\section*{Detuning noise of a singlet--triplet qubit from free-induction decay}

\subsection*{Problem}

A model singlet--triplet qubit in a Si/SiGe double dot has exchange energy $J(\varepsilon)$, where $J=E_{T_0}-E_S$ and $\varepsilon$ is the detuning energy. The Zeeman energies of the two dots differ by a fixed amount $\Delta$. In the model
\begin{equation}
J(\varepsilon)=J_A\,e^{(\varepsilon-\varepsilon_A)/\varepsilon_J},
\end{equation}
with unknown $J_A$ and $\varepsilon_J$. The qubit is operated at $\varepsilon_A$ and at $\varepsilon_B=\varepsilon_A+D$, with $D=$ 0.60 meV. A further frequency $f_0$ is taken with exchange switched off, $J=0$. The contrast $V(t)$ of the free oscillation is read at point $B$.

The readings are made for this exercise and rounded as data are. Their errors are independent, with the standard uncertainties shown; $D$ and the times are taken as free of error.

\begin{center}
\begin{tabular}{lll}
Quantity & Reading & Uncertainty \\ \hline
$f_0$ & 5.00 MHz & 0.05 MHz \\
$f_A$ & 7.81 MHz & 0.05 MHz \\
$f_B$ & 20.54 MHz & 0.05 MHz \\
$V_1$ at $t_1=$ 400 ns & 0.76 & 0.01 \\
$V_2$ at $t_2=$ 800 ns & 0.53 & 0.01 \\
$V_3$ at $t_3=$ 1200 ns & 0.29 & 0.01
\end{tabular}
\end{center}

Detuning noise $\delta$ is frozen during each run. Over many runs it is Gaussian with mean zero and rms energy $s$. Each run prepares an equal superposition of the two energy eigenstates and reads their relative phase; $\delta$ acts through the splitting alone. The contrast is $V(t)=V_0|W(t)|$, with $W$ the coherence and $V_0$ an unknown constant.

\begin{enumerate}
\item[(a)] Find $J_A/h$ and $\varepsilon_J$. \hfill [5 marks]
\item[(b)] Derive the decay law to first order in $\delta$, and find $T_2^*$ and $V_0$ from $V_1$ and $V_3$. Test the law with $V_2$. \hfill [7 marks]
\item[(c)] Find $s$ and its standard uncertainty. \hfill [6 marks]
\item[(d)] Check the linearisation at $t_3$. \hfill [2 marks]
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Exchange parameters.}
In the basis $(T_0,S)$, up to a constant energy,
\begin{equation}
H=\frac12\begin{pmatrix}J&\Delta\\ \Delta&-J\end{pmatrix},
\qquad H^2=\frac{J^2+\Delta^2}{4}\,\mathbf 1 .
\end{equation}
The eigenvalues are $\pm\frac12\sqrt{J^2+\Delta^2}$, so the splitting is $\hbar\omega=\sqrt{J^2+\Delta^2}$. Identify each measured frequency with $\omega/2\pi$ at the mean detuning. Then $f_0=|\Delta|/h$, and the exchange frequencies $j=J/h$ follow from
\begin{equation}
j_A^2=f_A^2-f_0^2,\qquad j_B^2=f_B^2-f_0^2 .
\end{equation}
The exponential law gives
\begin{equation}
\varepsilon_J=\frac{D}{L},\qquad L=\ln\frac{j_B}{j_A}
=\frac12\ln\frac{f_B^2-f_0^2}{f_A^2-f_0^2}.
\end{equation}
With $u_f$ the common frequency uncertainty, first-order propagation yields
\begin{equation}
u(j_A)=\frac{u_f}{j_A}\sqrt{f_A^2+f_0^2},
\end{equation}
\begin{equation}
\frac{u(\varepsilon_J)}{\varepsilon_J}=\frac{u_f}{L}
\left[\frac{f_B^2}{j_B^4}+\frac{f_A^2}{j_A^4}
+f_0^2\left(\frac1{j_A^2}-\frac1{j_B^2}\right)^2\right]^{1/2}.
\end{equation}
The last term keeps the correlation that the shared reading $f_0$ causes between $j_A$ and $j_B$. The results are $J_A/h=$ 6.00 $\pm$ 0.08 MHz and $\varepsilon_J=$ 0.500 $\pm$ 0.005 meV.

\paragraph{(b) Decay law and decay time.}
In one run the splitting is $\omega(\varepsilon_B+\delta)$. To first order in $\delta$, the phase relative to the noise-free oscillation is $\omega'\delta t$, with $\omega'=d\omega/d\varepsilon$ at $\varepsilon_B$. The average over runs is
\begin{equation}
W(t)=\int_{-\infty}^{\infty}\frac{e^{-\delta^2/2s^2}}{\sqrt{2\pi}\,s}\,
e^{i\omega'\delta t}\,d\delta
=e^{-(\omega's t)^2/2}.
\end{equation}
Hence
\begin{equation}
W(t)=e^{-(t/T_2^*)^2},\qquad T_2^*=\frac{\sqrt2}{s\,|\omega'|}.
\end{equation}
The ratio of two contrasts removes $V_0$:
\begin{equation}
T_2^*=\sqrt{\frac{t_3^2-t_1^2}{\Lambda}},\quad
\Lambda=\ln\frac{V_1}{V_3},\qquad V_0=V_1e^{(t_1/T_2^*)^2}.
\end{equation}
With $u_V$ the contrast uncertainty and $r=t_1^2/(t_3^2-t_1^2)$,
\begin{equation}
\frac{u(T_2^*)}{T_2^*}=\frac{u_V}{2\Lambda}
\sqrt{\frac1{V_1^2}+\frac1{V_3^2}},
\end{equation}
\begin{equation}
\frac{u(V_0)}{V_0}=u_V\sqrt{\frac{(1+r)^2}{V_1^2}+\frac{r^2}{V_3^2}},
\end{equation}
because $\ln V_0=(1+r)\ln V_1-r\ln V_3$. The data give $T_2^*=$ 1153 $\pm$ 22 ns and $V_0=$ 0.857 $\pm$ 0.013.

The reading $V_2$ has not been used. Since $\ln V$ is linear in $t^2$, the Gaussian law predicts
\begin{equation}
V_2^{\rm G}=V_1^{1-p}V_3^{\,p},\qquad
p=\frac{t_2^2-t_1^2}{t_3^2-t_1^2}.
\end{equation}
This equals 0.530. The difference from the reading has standard uncertainty
\begin{equation}
u_{\rm G}=\left[u_V^2+\left(V_2^{\rm G}u_V\right)^2
\left(\frac{(1-p)^2}{V_1^2}+\frac{p^2}{V_3^2}\right)\right]^{1/2},
\end{equation}
which is 0.013, and the reading agrees within it. An exponential decay through $V_1$ and $V_3$ makes $\ln V$ linear in $t$, so $p$ is replaced by $(t_2-t_1)/(t_3-t_1)$. It predicts 0.469, which misses the reading by 4.6 standard uncertainties of that difference. The readings therefore favour the Gaussian law over the exponential one.

The Gaussian and exponential decay laws are compared with the three contrast readings in the figure, both curves being fixed by $V_1=$ 0.76 at $t_1=$ 400 ns and $V_3=$ 0.29 at $t_3=$ 1200 ns. Between these times the exponential runs below the Gaussian, and the unused reading $V_2$ at $t_2=$ 800 ns lies on the Gaussian curve.

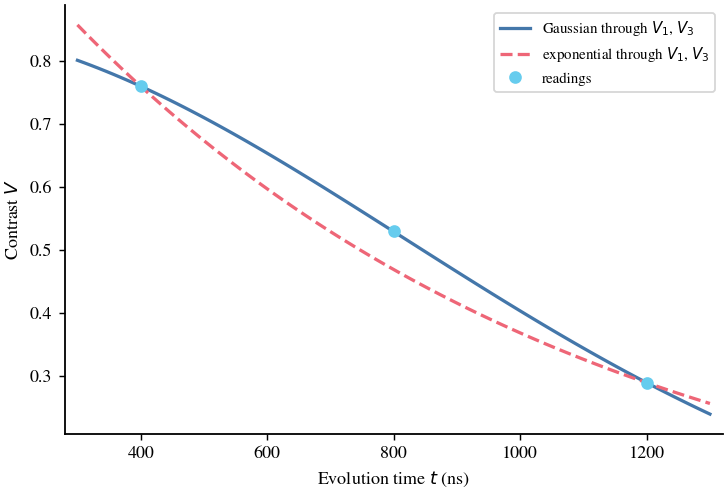

\paragraph{(c) Noise energy.}
Differentiate $\omega=2\pi\sqrt{j^2+f_0^2}$ with $dj/d\varepsilon=j/\varepsilon_J$:
\begin{equation}
\omega'=\frac{2\pi j_B^2}{f_B\,\varepsilon_J}.
\end{equation}
The slope $\omega'/2\pi$ is 38.6 MHz/meV. Inserting it in $s=\sqrt2/(T_2^*\omega')$ gives $s$ in terms of the raw readings:
\begin{equation}
s=\frac{D}{\sqrt2\,\pi}\,
\frac{f_B\sqrt{\Lambda}}{(f_B^2-f_0^2)\,L\,\sqrt{t_3^2-t_1^2}} .
\end{equation}
The logarithmic derivatives are
\begin{equation}
\frac{\partial\ln s}{\partial f_B}=\frac1{f_B}-\frac{2f_B}{j_B^2}-\frac{f_B}{L\,j_B^2},
\qquad
\frac{\partial\ln s}{\partial f_A}=\frac{f_A}{L\,j_A^2},
\end{equation}
\begin{equation}
\frac{\partial\ln s}{\partial f_0}=\frac{2f_0}{j_B^2}
-\frac{f_0}{L}\left(\frac1{j_A^2}-\frac1{j_B^2}\right),
\end{equation}
\begin{equation}
\frac{\partial\ln s}{\partial V_1}=\frac1{2\Lambda V_1},\qquad
\frac{\partial\ln s}{\partial V_3}=-\frac1{2\Lambda V_3}.
\end{equation}
Multiply each by the uncertainty of its reading. The magnitudes, in percent of $s$, are:

\begin{center}
\begin{tabular}{lccccc}
Reading & $f_0$ & $f_A$ & $f_B$ & $V_1$ & $V_3$ \\ \hline
Contribution (\%) & 0.40 & 0.90 & 0.49 & 0.68 & 1.79
\end{tabular}
\end{center}

The readings are independent, so the contributions add in quadrature to 2.2 percent. The inferred rms detuning noise is
\begin{center}
$s=$ 5.05 $\pm$ 0.11 $\mu$eV.
\end{center}
The largest contribution comes from $V_3$.

\paragraph{(d) Linearisation.}
Set $\delta=sy$ and keep the full splitting of the model:
\begin{equation}
W_{\rm full}(t)=\int_{-\infty}^{\infty}\frac{e^{-y^2/2}}{\sqrt{2\pi}}\,
e^{2\pi i t\left[\sqrt{f_0^2+j_B^2e^{2sy/\varepsilon_J}}-f_B\right]}dy .
\end{equation}
Numerical integration at $t_3$ with the inferred parameters changes $|W|$ by 180 parts per million relative to the Gaussian law. This is less than a tenth of the relative uncertainty $u_V/V_3$, so at $t_3$ the first-order law suffices for these data.